Appendix: Charge voltage and spark gap from a discharge front

Problem

A charged pair of characteristic impedance 100 Ω approaches a port that is modelled as a resistor of 100 Ω. One conductor touches; the other discharges across a gap d, fixed during the front. The pair is lossless, and reflections from its far end are left out over the record. The current crosses three levels at the times below. The data were made for this exercise and rounded.

Level i₁ = 1 A: t₁ = 2.00 ns
Level i₂ = 5 A: t₂ = 3.00 ns
Level i₃ = 9 A: t₃ = 14.00 ns

The timing errors are independent, each with standard deviation σ = 0.02 ns. Find the initial voltage V₀, the gap d and the 10–90 percent rise time T. The spark constant is assumed to be a = 10 Pa m² V⁻² s⁻¹, and the gas pressure p = 100000 Pa.

Model

The line acts as a source V₀ behind its characteristic impedance, so the total series resistance is R₀ = 200 Ω. The Rompe–Weizel spark resistance is

Rₛ = d / √[(2a/p) ∫ i² dt],

with the integral taken from the remote past, where i → 0. Put s = R₀/Rₛ and I = V₀/R₀. Then i = I s/(1 + s). Differentiating s² = (2aR₀²/(pd²)) ∫ i² dt gives

ds/dt = k s/(1 + s)², k = aV₀²/(pd²),

and hence

kt = G(s) + constant, G(s) = ln s + 2s + s²/2.

The current is 10 percent of I at s = 1/9 and 90 percent at s = 9. Therefore

T = [G(9) − G(1/9)]/k = 62.7 pd²/(aV₀²).

At fixed V₀, d, a and p, this does not depend on R₀.

Inversion

Each level gives sⱼ = iⱼ/(I − iⱼ). With τ₁ = t₂ − t₁ and τ₂ = t₃ − t₂,

kτ₁ = G(s₂) − G(s₁), kτ₂ = G(s₃) − G(s₂).

Dividing removes k and leaves one equation for I. Since ∂s/∂ln I = −s(1 + s) at fixed i, we have ∂ln(kτⱼ)/∂ln I = −Aⱼ, where

Aⱼ = [(1 + sⱼ₊₁)³ − (1 + sⱼ)³]/(kτⱼ).

Aⱼ is the mean of 3s over its interval with weight (1 + s)²/s, so A₂ > A₁. The ratio τ₂/τ₁ thus falls steadily as I rises, and the root is unique. It is I = 10.12 A, with k = 4.39 ns⁻¹. Then V₀ = IR₀ and d = V₀√[a/(pk)].

Time t runs along the horizontal axis of the plot, and the curve is the model current i(t) with I = 10.12 A and k = 4.39 ns⁻¹ held fixed, the values for which it passes through all three given crossings. The current rises steeply at first and then creeps towards I, so the slow upper part takes up most of the rise time T between the two vertical lines.

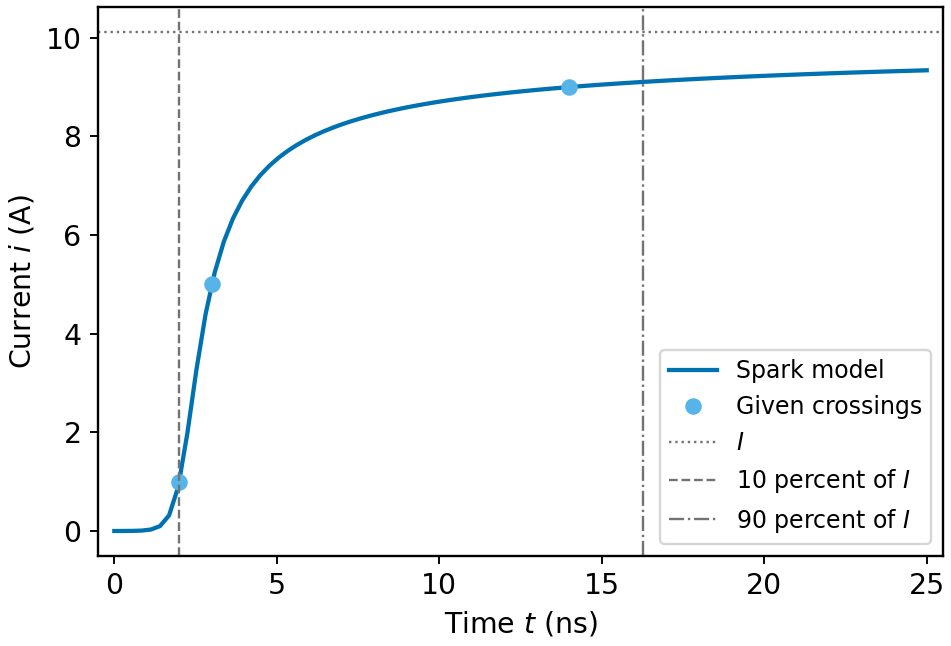

Errors

Let eⱼ = δτⱼ/τⱼ and D = A₂ − A₁. To first order, δln k + eⱼ = −Aⱼ δln I. Solving the two equations gives

δln V₀ = (e₁ − e₂)/D
δln T = (A₂e₁ − A₁e₂)/D
δln d = [(1 + A₂/2)e₁ − (1 + A₁/2)e₂]/D.

Each has the form Pe₁ − Qe₂. Because t₂ enters both intervals, the relative standard deviation is

σ √[(P/τ₁)² + (P/τ₁ + Q/τ₂)² + (Q/τ₂)²].

Here A₁ = 1.45 and A₂ = 15.3.

Answer

V₀ = 2023 ± 4 V
d = 0.305 ± 0.005 mm
T = 14.3 ± 0.4 ns

These are timing errors. A relative error ε in a/p adds ε/2 to that of d and leaves V₀ and T unchanged, because a/p enters after I and k have been found.